Plasmon of a gated two-dimensional Fermi liquid: a wrong solution and its repair

Problem

A monolayer of MoS₂ with n = 10¹³ electrons per cm² lies on a boron nitride spacer of thickness d = 5 nm above a graphite gate. Find the plasmon dispersion from Landau's kinetic equation, with and without the gate, and the velocity s of the gated mode.

Model and conventions

The layer is a sheet of zero thickness with an isotropic parabolic band. Its assumed band mass is m = 0.5 mₑ and its assumed spin and valley degeneracy is g = 4. The interaction depends on the separations of the electrons and not on their velocities, so the liquid is Galilean invariant. The gate is an ideal conductor, and an isotropic dielectric of assumed relative permittivity ε = 4 fills the space above it. All numerical results belong to this model.

We use SI units and take zero temperature, linear response, no collisions, no retardation, q ≪ k_F and ħω ≪ E_F = ħ²k_F²/(2m). With quasiparticle mass m*,

n = g k_F²/(4π), v_F = ħk_F/m, v* = ħk_F/m*, N = g m*/(2πħ²),

where N is the density of states per area. It follows that

N v*²/2 = n/m*. (1)

The spin- and valley-symmetric Landau interaction, multiplied by N and with the long-range Coulomb term taken out, is written

F(θ) = F₀ + 2 Σ F_l cos lθ, summed over l ≥ 1. (2)

The assumed values are F₀ = −0.5, F₁ = 0.2, F₂ = 0.05, and F_l = 0 for l ≥ 3. An electron and its image in the gate give the Coulomb term

V(q) = e² [1 − exp(−2qd)]/(2ε₀εq). (3)

Without a gate (d → ∞) this is e²/(2ε₀εq). For qd ≪ 1 it is e²d/(ε₀ε).

Let ν(θ) exp(iqx − iωt) be the displacement of the Fermi surface in energy, with θ measured from the wave vector. Write ν(θ) = Σ ν_l exp(ilθ), summed over all integers, with ν_(−l) = ν_l for a longitudinal mode. The density change is δn = Nν₀. With λ = ω/(qv*) and ⟨…⟩ the average over an angle, here θ′, the kinetic equation is

(λ − cos θ) ν(θ) = cos θ [⟨F(θ − θ′) ν(θ′)⟩ + NVν₀]. (4)

1. The attempt (wrong)

Put a₀ = 1 + F₀ + NV and a_l = 1 + F_l for l ≥ 1. By (2), the average in (4) multiplies each ν_l by F_l, and the factor cos θ couples neighbouring harmonics. The equations for l = 0, 1, 2 are

λν₀ = a₁ν₁,
2λν₁ = a₀ν₀ + a₂ν₂,
2λν₂ = a₁ν₁ + a₃ν₃. (A1)

For λ ≫ 1 drop ν₃. Then ν₀ = a₁ν₁/λ and ν₂ = a₁ν₁/(2λ), and the middle equation gives

λ² = a₁(a₀/2 + a₂/4). (A2)

Multiply by q²v*², use (1), and define B = (1 + F₀)/2 + (1 + F₂)/4:

ω² = (1 + F₁) nVq²/m* + v*²q²(1 + F₁)B. (A3)

Eliminate the quasiparticle mass with

m*/m = 1 + F₁/2. (A4)

With r = (1 + F₁)/(1 + F₁/2), the result is

ω² = r nVq²/m + v_F²q²(1 + F₁)B/(1 + F₁/2)². (A5, wrong)

For qd ≪ 1 this gives the wrong answer s = 936 km/s.

2. The symptom

The Coulomb term of (A5) depends on F₁, and momentum conservation forbids this. In a parabolic band the particle current j is the momentum density divided by m. The short-range forces conserve momentum, so they enter its balance as the gradient of a stress Π:

m ∂j/∂t = −n ∂(V δn)/∂x − ∂Π/∂x.

The stress is a combination of ν₀ and ν₂, and ν₂ = ν₀/2 for λ ≫ 1, so Π/δn stays finite as q → 0. Together with the continuity equation ω δn = qj, the balance gives

ω² = nVq²/m + O(q²).

Without a gate V grows as 1/q, and the first term is the leading one. It contains the band mass and no Landau parameter. The attempt has an extra factor r = 1.091, as if a uniform force accelerated the whole liquid with the mass m/r.

A check against the free gas does not reveal the fault, because r = 1 at F₁ = 0.

3. The faulty line

Line (A4) is wrong. It belongs to the expansion

F(θ) = G₀ + Σ G_l cos lθ, summed over l ≥ 1,

whose coefficients are G₀ = F₀ and G_l = 2F_l. In that convention the mass ratio is 1 + G₁/2, and the coefficient a₁ in the kinetic equation is also 1 + G₁/2. The attempt took a₁ from convention (2) and the mass ratio from the other convention, and used the same number F₁ in both. Lines (A1) to (A3) stand.

4. The mended derivation

Derive the mass relation in the convention in use. The first equation of (A1), multiplied by Nqv*, is the continuity equation with

j = N v*(1 + F₁)ν₁.

Now give every electron a small momentum p along x. Then ν(θ) = v*p cos θ, so ν₁ = v*p/2, and by (1)

j = n(1 + F₁)p/m*.

Galilean invariance requires j = np/m. Hence

m*/m = 1 + F₁ = 1 + ⟨F(θ) cos θ⟩. (5)

The last form holds in both conventions, since ⟨F(θ) cos θ⟩ = F₁ = G₁/2. Inserted in (A3), it cancels the factor 1 + F₁ in the Coulomb term:

ω² = nVq²/m + v*²q²(1 + F₁)B. (6)

Without a gate,

ω² = ne²q/(2ε₀εm) + v*²q²(1 + F₁)[(1 + F₀)/2 + (1 + F₂)/4]. (7)

When all F_l vanish, the second term is (3/4)v_F²q². With the gate and qd ≪ 1 the mode is acoustic, ω = sq, with

s² = ne²d/(ε₀εm) + v*²(1 + F₁)[(1 + F₀)/2 + (1 + F₂)/4]. (8)

In Gaussian units the Coulomb terms of ω² read 2πne²q/(εm) and 4πne²dq²/(εm).

It remains to justify dropping ν₃. For l ≥ 3 the quantities u_l = a_l ν_l obey 2λu_l = u_(l−1) + u_(l+1). For λ > 1 the solution that decays with l has u_l = t u_(l−1), where t = λ − √(λ² − 1). Thus a₃ν₃ = t a₂ν₂, and (A1) closes without truncation:

λ² = a₁[a₀/2 + a₂/(4 − 2a₂t/λ)]. (9)

For large λ, t ≈ 1/(2λ), and (9) adds a₁a₂²/(16λ²) to the right side of (A2). Without a gate λ² grows as 1/q, so this correction vanishes as q → 0. With a gate λ tends to the constant s/v*. Equation (8) therefore needs s ≫ v* as a condition separate from qd ≪ 1.

5. The size of the error

The model has k_F = 0.560 nm⁻¹ and v_F = 130 km/s. The Coulomb term of (8) alone would give a velocity of 892 km/s. The slip makes v* too large by the factor r, the first term of (6) too large by r, and the second too large by r².

Mass ratio m*/m: correct 1.20, wrong 1.10.
Quasiparticle velocity v*: correct 108 km/s, wrong 118 km/s.
Mode velocity s: correct 896 km/s, wrong 936 km/s.

At q = 0.001 nm⁻¹, with the full potential (3), equation (6) gives ħω = 0.588 meV and (A5) gives 0.615 meV. There qd = 0.0050, q/k_F = 0.0018 and ħω/E_F = 0.025, so the premises on q and ω are met.

Let w be the share of the second term of (8) in s², here 0.90 %. Then

(s_wrong/s)² = r + r(r − 1)w,

and the wrong velocity is too high by 4.49 %. For the ungated plasmon the frequency ratio tends to √r as q → 0, an excess of 4.45 %.

The truncation cannot account for this difference. The model has s/v* = 8.29, and the root of (9) differs from (8) by a fraction 8.8 × 10⁻⁶ of s, more than a thousand times less than the error of the slip.

The wrong velocity from (A5) is compared with the correct one from (8) and with the root of (9) as F₁ varies, at fixed n = 10¹³ cm⁻², d = 5 nm, F₀ = −0.5 and F₂ = 0.05. The curves of (8) and (9) are indistinguishable and almost flat, because the dominant Coulomb term contains only the band mass. The wrong velocity follows roughly √r times the correct one: it is too low for F₁ < 0, too high for F₁ > 0, and crosses it at F₁ = 0, which is why a check against the free gas misses the fault.

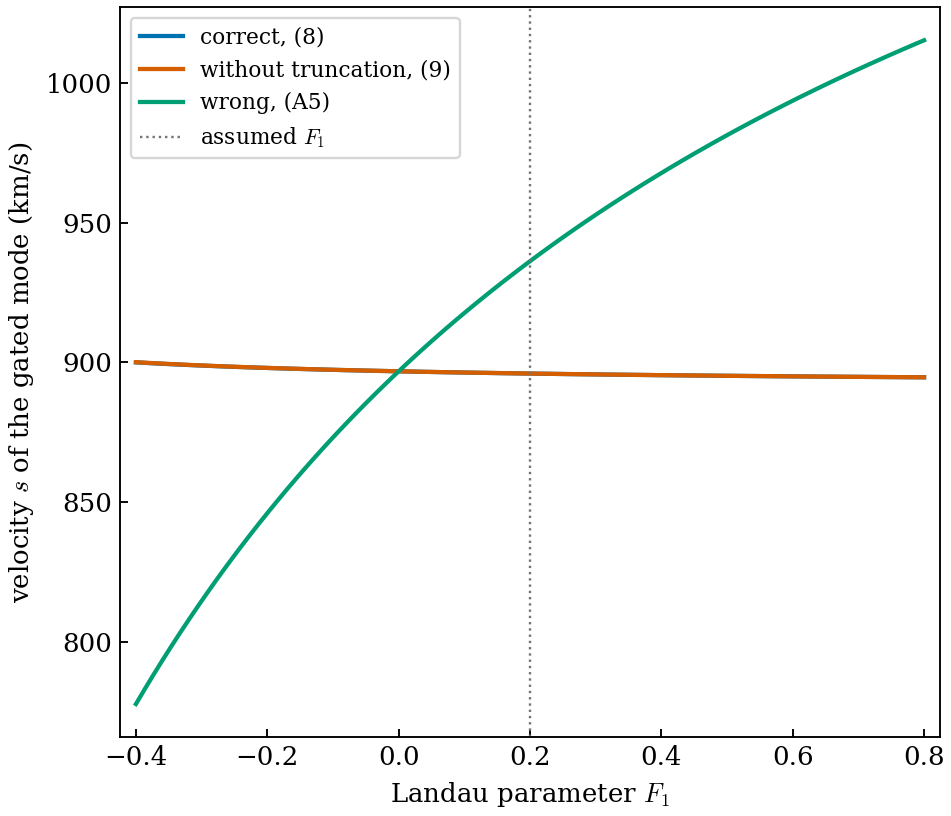

At fixed Landau parameters both terms of s² are proportional to n. A density inferred from the true mode velocity by means of (A5) would therefore be too low by 8.4 %.

The correct answer is (7) without the gate and (8) with it, with m*/m = 1 + F₁ and s = 896 km/s.